The table reads three linearly graded buffers, all ending at the same full misfit. They come from a model of relaxation by gliding threading dislocations, with constants close to those of Si₀.₇Ge₀.₃ on Si. The purpose is to choose a grading rate for growth at 957 K and 0.78 nm/s that keeps the thread density at or below the dashed limit in (c), $3\times10^4$ cm⁻².

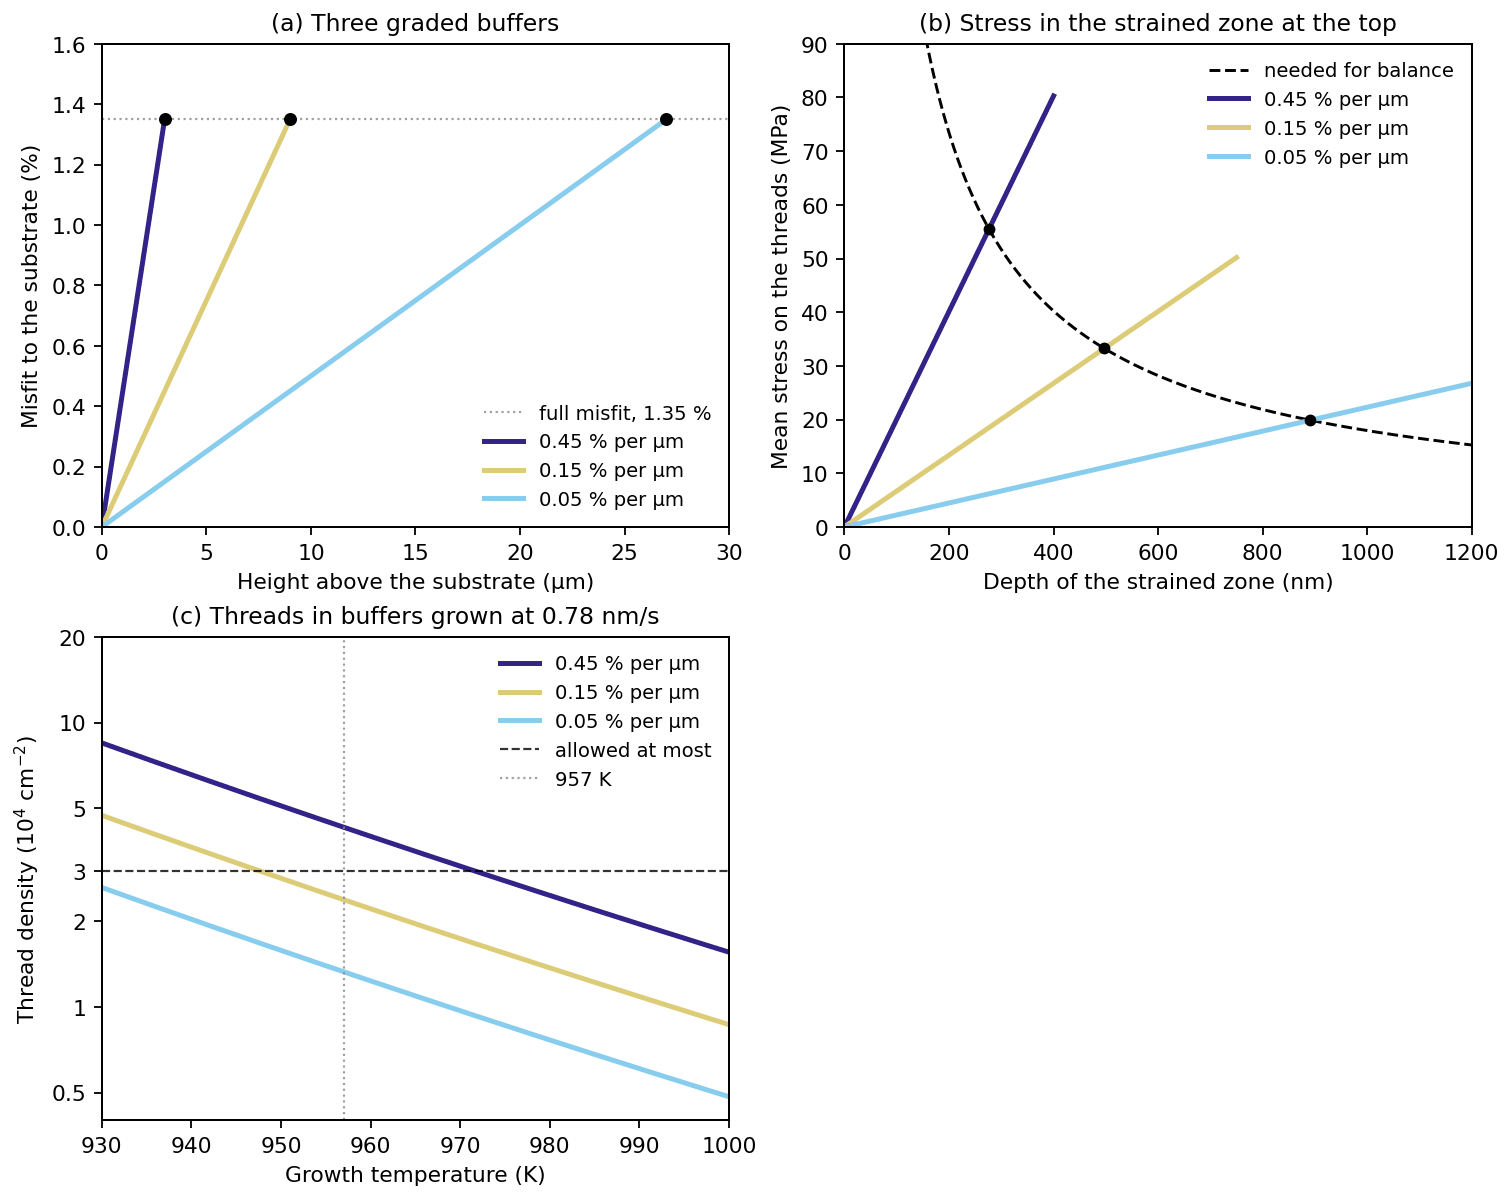

Thickness is read at the black points in (a), zone depth and stress at the crossings in (b), and density along the dotted vertical in (c).

| Grading rate (% per µm) | Thickness (µm) | Zone depth (nm) | Mean stress (MPa) | Threads at 957 K (10⁴ cm⁻²) |
|---|---|---|---|---|
| 0.45 | 3 | 280 ± 10 | 55 ± 1 | 4.3 ± 0.1 |
| 0.15 | 9 | 500 ± 10 | 33 ± 1 | 2.4 ± 0.1 |
| 0.05 | 27 | 890 ± 10 | 20 ± 1 | 1.3 ± 0.1 |

**Depth alone sets the density**

Multiply the zone depth by the thread density, row by row: 1204, 1200, 1157, in units of nm × 10⁴ cm⁻². Within the reading error this is one constant, about 1200, although the grading rate changes ninefold.

The reason is short. Growth adds misfit at a rate $Rv$, where $R$ is the grading rate and $v$ the growth rate. Threads of density $\rho$, gliding at a speed proportional to the stress $\sigma$, must relieve it, so $\rho \propto Rv/\sigma$. In the strained zone of depth $z$ the mean stress is itself proportional to $Rz$. The grading rate cancels, leaving $\rho \propto v/z$ at fixed temperature. A gentler grade helps only by deepening the strained zone, and it does so slowly: each tripling of thickness deepens the zone, and thins out the threads, by a factor of about 1.8.

**The thinnest buffer that meets the limit**

The constant turns the limit into a depth: $1200/3 = 400$ nm. In (b), that is where the dark blue line ends. Compare the height of its end with the height of the dashed balance curve directly below. The curve stands at half the height, so a straight line from the origin that meets it at 400 nm needs half the dark blue slope:

$$R = 0.45/2 \approx 0.23\ \%\ \text{per µm}, \qquad \text{thickness} = 1.35/0.225 = 6\ \text{µm}.$$

This buffer is not drawn, yet it is the design value for the stated conditions. At 0.78 nm/s it takes 2.1 h to grow, against 3.2 h for the 9 µm buffer.

It has no reserve, however. What the additional 3 µm buy can be read in (c) as a temperature: the horizontal distance from the point where the yellow line meets the dashed limit to the dotted vertical. If the wafer may run colder than its set point by more than that distance, even 9 µm is too thin.

**If the growth rate is free**

Since $\rho \propto v/z$, slowing growth by a factor of three cuts the density by three. Making the buffer three times thicker costs the same growth time and cuts it by only 1.8. Time is therefore better spent on slow growth than on thickness.

For the 3 µm buffer at 957 K, the limit is met at

$$v = 0.78 \times 3/4.3 \approx 0.54\ \text{nm/s},$$

which means 1.5 h of growth. That is shorter than the 2.1 h of the 6 µm design, with half the material and the same thread density.

**If the temperature is free**

The 3 µm buffer can also keep its rate of 0.78 nm/s and be grown hotter. The setting is the temperature at which the dark blue line in (c) meets the dashed limit, less than 20 K above the dotted vertical. Growth then takes 1.1 h, the shortest of the options here.

**Choice**

| Constraint | Setting |
|---|---|
| 957 K and 0.78 nm/s both fixed, temperature well controlled | about 0.23 % per µm, 6 µm |
| Both fixed, some temperature reserve wanted | 0.15 % per µm, 9 µm |
| Temperature fixed, rate free | 0.45 % per µm, 3 µm, at 0.54 nm/s or slower |
| Rate fixed, temperature free | 0.45 % per µm, 3 µm, at or above the dark blue crossing in (c) |

Two assumptions bear on this choice. The model lets threads glide under the full mean stress at the balance point. If only a common fraction of that stress drives them, all densities rise by the same factor: the ratios survive, but the designs placed exactly on the limit fail first. The model also leaves out the blocking and pile-up of threads. Where these matter in a steep grade, the last two rows lose their advantage, and the 9 µm buffer is the more cautious starting point.